\section{Exponential electroresistance of a ferroelectric tunnel barrier}

\subsection{Model and conventions}

A ferroelectric film of thickness $d$ separates two metal electrodes. Its polarisation has two stable directions, and the junction resistance is $R_{\mathrm{on}}$ in one state and $R_{\mathrm{off}}>R_{\mathrm{on}}$ in the other. Barrier heights are energies measured from the common Fermi level, $x$ runs from $0$ to $d$ through the film, and $m$ is the electron mass in the barrier.

Without the polarisation potential the barrier is taken as flat, with height $\varphi$. A uniform polarisation places its bound charge at the two interfaces, so its potential is linear in $x$ inside the film. In linear electrostatics, reversing the polarisation changes the sign of this potential. The two profiles are therefore
\begin{equation}
\varphi_{\mathrm{off}}(x)=\varphi+v(x),\qquad
\varphi_{\mathrm{on}}(x)=\varphi-v(x),\qquad
v(x)=\frac{\delta\varphi}{2}+g\left(1-\frac{2x}{d}\right).
\label{eq:profile}
\end{equation}
The tilt $g$ averages to zero over the film. The mean barriers are $\varphi\pm\delta\varphi/2$, so $\delta\varphi>0$ is the full change of mean barrier between the states. It is nonzero when the two electrodes screen the polarisation charge unequally.

Transport is coherent, at zero temperature and in the limit of vanishing bias. The junction has $N$ equivalent transverse modes, each with transmission probability $T$ at the Fermi level. The Landauer formula then gives
\begin{equation}
\frac{1}{R}=N\,\frac{2e^2}{h}\,T,
\qquad
\frac{R_{\mathrm{off}}}{R_{\mathrm{on}}}=\frac{T_{\mathrm{on}}}{T_{\mathrm{off}}}.
\label{eq:landauer}
\end{equation}

The numerical case is a model of a PZT barrier with $d=$ 1.2~nm. The mean height $\varphi=$ 1.0~eV, the change $\delta\varphi=$ 0.3~eV and the tilt $g=$ 0.2~eV are assumed, and $m$ is assumed equal to 1 free-electron mass. The results belong to this model.

\subsection{A wrong attempt}

\textbf{The derivation in this subsection is wrong, and so is its result.} It starts from the decay constant and its integral through the barrier,
\begin{equation}
\kappa(x)=\frac{\sqrt{2m\,\varphi(x)}}{\hbar},
\qquad
S=\int_0^d\kappa(x)\,dx .
\label{eq:action}
\end{equation}
The wave function decays through the film by the factor $e^{-S}$, and the attempt writes for the transmission
\begin{equation}
T\propto e^{-S}
\qquad\text{(wrong)}.
\label{eq:slip}
\end{equation}
With the same prefactor in both states, Eq.~\eqref{eq:landauer} turns this into
\begin{equation}
\ln\frac{R_{\mathrm{off}}}{R_{\mathrm{on}}}
=S_{\mathrm{off}}-S_{\mathrm{on}}
\qquad\text{(wrong)}.
\end{equation}
To first order in $v/\varphi$, the square roots differ by
$\sqrt{\varphi+v}-\sqrt{\varphi-v}=v/\sqrt{\varphi}$. The integral of $v$ over the film is $d\,\delta\varphi/2$, because the tilt integrates to zero. Hence
\begin{equation}
S_{\mathrm{off}}-S_{\mathrm{on}}
=\frac{d}{2\hbar}\sqrt{\frac{2m}{\varphi}}\;\delta\varphi ,
\label{eq:dS}
\end{equation}
and the attempt concludes
\begin{equation}
\ln\frac{R_{\mathrm{off}}}{R_{\mathrm{on}}}
=\frac{d}{2\hbar}\sqrt{\frac{2m}{\varphi}}\;\delta\varphi
\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
For the model barrier this gives a logarithm of 0.922 and a resistance ratio of 2.51.

\subsection{The symptom}

A flat barrier can be solved in closed form, and Eq.~\eqref{eq:wrong} has to agree with that solution when the barrier is thick. Let $g=0$, let the electron have kinetic energy $E=\hbar^2k^2/2m$ in both electrodes, and let the mass be $m$ everywhere. The incident wave has unit amplitude, $r$ is the reflected amplitude at $x=0$, and $t$ is the transmitted amplitude at $x=d$. Continuity of $\psi$ and $\psi'$ at $x=d$ fixes the wave inside the barrier:
\begin{equation}
\psi(x)=t\left[\cosh\kappa(d-x)-\frac{ik}{\kappa}\sinh\kappa(d-x)\right].
\end{equation}
At $x=0$ the conditions are $\psi(0)=1+r$ and $\psi'(0)=ik(1-r)$. The combination $\psi(0)+\psi'(0)/(ik)=2$ eliminates $r$ and yields
\begin{equation}
\frac{1}{t}=\cosh\kappa d+\frac{i}{2}\left(\frac{\kappa}{k}-\frac{k}{\kappa}\right)\sinh\kappa d .
\end{equation}
The electron velocity is the same on both sides, so $T=|t|^2$. With $\kappa^2/k^2=\varphi/E$ this becomes
\begin{equation}
\frac{1}{T}=1+\frac{(E+\varphi)^2}{4E\varphi}\,\sinh^2\kappa d .
\label{eq:closed}
\end{equation}

Now vary $\varphi$ at fixed $E$ and evaluate the derivative at $\varphi=E$. There the fraction in front of $\sinh^2\kappa d$ equals 1 and has zero slope, so the prefactor contributes nothing. Since $d\kappa/d\varphi=\kappa/(2\varphi)$,
\begin{equation}
-\left.\frac{\partial\ln T}{\partial\varphi}\right|_{\varphi=E}
=\frac{\kappa d}{\varphi}\tanh\kappa d
=\frac{d}{\hbar}\sqrt{\frac{2m}{\varphi}}\,\tanh\kappa d .
\label{eq:sens}
\end{equation}
The wrong formula assigns to the same derivative the value $\kappa d/(2\varphi)$. The closed form exceeds it by the factor $2\tanh\kappa d$, which tends to 2 as the barrier thickens. A WKB exponent should become correct in that limit, yet the discrepancy settles at a factor of two.

In the model barrier $\kappa d=$ 6.15, and the factor is 1.99998. A finite change shows the same fault. With $E=\varphi$ and flat barriers of heights $\varphi\pm\delta\varphi/2$, Eq.~\eqref{eq:closed} gives a resistance ratio of 6.35, against 2.51 from Eq.~\eqref{eq:wrong}.

\subsection{The faulty line}

The fault lies in Eq.~\eqref{eq:slip}. The factor $e^{-S}$ describes the decay of the wave function, which is an amplitude. Transmission is a ratio of probability currents, and a current is quadratic in the amplitude. The correct exponent is therefore $-2S$. Equation~\eqref{eq:closed} confirms this at $E=\varphi$, where $T=1/\cosh^2\kappa d$ and $T\,e^{2\kappa d}$ tends to the constant 4 for a thick barrier. The difference of the integrals in Eq.~\eqref{eq:dS} is sound and can be kept.

\subsection{The mended derivation}

For a barrier that varies slowly on the scale of the decay length, $|\kappa'|\ll\kappa^2$, the decaying WKB solution is
\begin{equation}
\psi(x)=\frac{C}{\sqrt{\kappa(x)}}\,
\exp\left(-\int_0^x\kappa(x')\,dx'\right).
\end{equation}
If $S\gg1$, the growing solution can be dropped from the matching at the entrance, and the transmitted amplitude takes the form $t=A\,e^{-S}$. The factor $A$ collects the matching at the two interfaces and the factors $\kappa^{-1/2}$. With electron velocities $u_1$ and $u_2$ in the entrance and exit electrodes,
\begin{equation}
T=\frac{u_2}{u_1}|t|^2=\frac{u_2}{u_1}|A|^2\,e^{-2S}.
\label{eq:right}
\end{equation}
The velocities do not depend on the polarisation. The remaining premise is that $|A|^2$ is the same in both states. The prefactors then cancel in Eq.~\eqref{eq:landauer}, leaving
\begin{equation}
\ln\frac{R_{\mathrm{off}}}{R_{\mathrm{on}}}
=2\left(S_{\mathrm{off}}-S_{\mathrm{on}}\right)
=\frac{2\sqrt{2m}}{\hbar}\int_0^d
\left[\sqrt{\varphi+v(x)}-\sqrt{\varphi-v(x)}\right]dx .
\label{eq:full}
\end{equation}

The bracket is odd in $v$, so its expansion has no quadratic term:
\begin{equation}
\sqrt{\varphi+v}-\sqrt{\varphi-v}
=\sqrt{\varphi}\left[\frac{v}{\varphi}+\frac{v^3}{8\varphi^3}+\dots\right].
\end{equation}
For the linear profile in Eq.~\eqref{eq:profile}, the film averages are
\begin{equation}
\langle v\rangle=\frac{\delta\varphi}{2},
\qquad
\langle v^3\rangle=\frac{\delta\varphi}{2}
\left[\left(\frac{\delta\varphi}{2}\right)^2+g^2\right].
\end{equation}
Inserting them gives
\begin{equation}
\ln\frac{R_{\mathrm{off}}}{R_{\mathrm{on}}}
=\frac{d}{\hbar}\sqrt{\frac{2m}{\varphi}}\;\delta\varphi
\left[1+\frac{(\delta\varphi/2)^2+g^2}{8\varphi^2}+\dots\right].
\end{equation}
To leading order in $\delta\varphi/\varphi$ and $g/\varphi$, the result is
\begin{equation}
\boxed{\;
\ln\frac{R_{\mathrm{off}}}{R_{\mathrm{on}}}
=\frac{d}{\hbar}\sqrt{\frac{2m}{\varphi}}\;\delta\varphi
\;}
\label{eq:result}
\end{equation}
This agrees with Eq.~\eqref{eq:sens} in the thick-barrier limit, where $\tanh\kappa d\to1$.

If $\varphi$ and $\delta\varphi$ do not change with thickness, the ratio grows exponentially with $d$:
\begin{equation}
\frac{R_{\mathrm{off}}}{R_{\mathrm{on}}}=e^{d/\ell},
\qquad
\ell=\frac{\hbar}{\delta\varphi}\sqrt{\frac{\varphi}{2m}} .
\label{eq:length}
\end{equation}
If $\delta\varphi$ itself depends on $d$ at fixed $\varphi$, the logarithm follows the product $d\,\delta\varphi(d)$ instead.

The closed-form resistance ratio nearly coincides with the mended exponential over most of the thickness range, while the wrong formula falls further below both as the film thickens. The curves show the ratio against $d$ on a logarithmic scale, with $\varphi=$ 1.0~eV, $\delta\varphi=$ 0.3~eV and $m$ equal to 1 free-electron mass held fixed. The closed form is Eq.~\eqref{eq:closed} for flat barriers of heights $\varphi\pm\delta\varphi/2$, with $E=\varphi$.

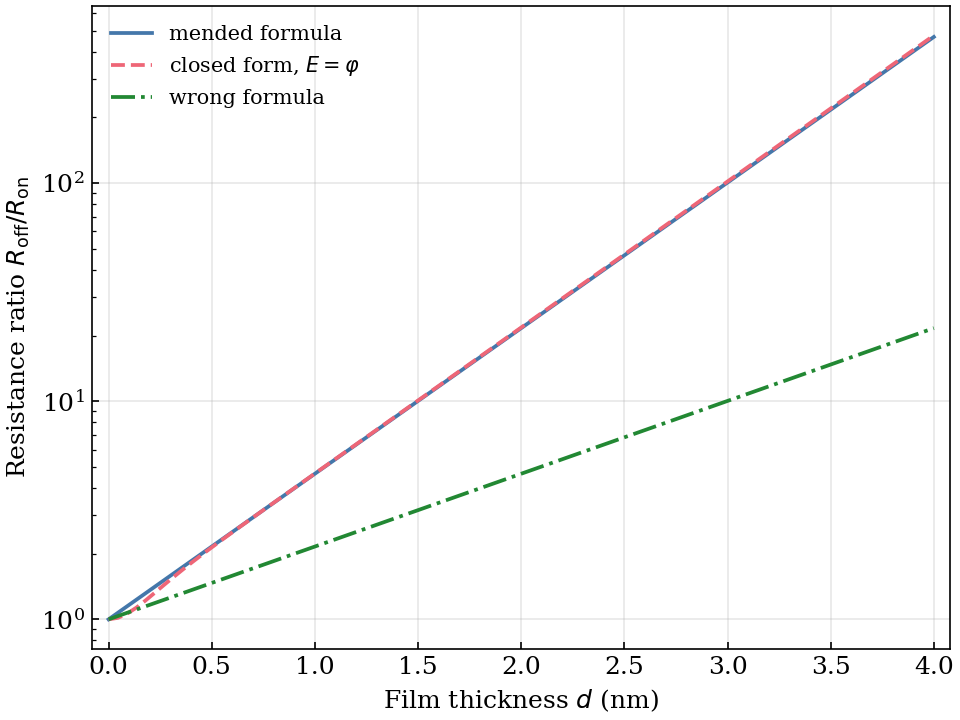

\subsection{Size of the error in the model barrier}

The slip halves the logarithm, so the wrong ratio is the square root of the mended one. The table compares the two formulas for the model barrier. Its last row gives the thickness needed for a resistance ratio of 100 at the same $\varphi$ and $\delta\varphi$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Wrong, Eq.~\eqref{eq:wrong} & Mended, Eq.~\eqref{eq:result}\\
\hline
$\ln(R_{\mathrm{off}}/R_{\mathrm{on}})$ & 0.922 & 1.84\\
$R_{\mathrm{off}}/R_{\mathrm{on}}$ & 2.51 & 6.32\\
Thickness per factor $e$ (nm) & 1.30 & 0.651\\
Thickness for the target ratio (nm) & 5.99 & 3.00\\
\hline
\end{tabular}
\end{center}

The slip understates the resistance ratio by a factor of 2.51, a shortfall of 60.2 per cent. By Eq.~\eqref{eq:length} this factor is $e^{d/2\ell}$, so it grows with thickness. The slip also distorts the inverse problem. If the mended ratio of 6.32 were read with the wrong formula, the inferred change of mean barrier would be 0.600 eV instead of the assumed 0.3 eV.

The linearisation has a much smaller effect here. Numerical integration of Eq.~\eqref{eq:full} with the assumed tilt gives a logarithm of 1.859, against 1.844 from Eq.~\eqref{eq:result}. The cubic term accounts for a relative increase of 0.78 per cent, whereas restoring the missing factor of 2 doubles the logarithm.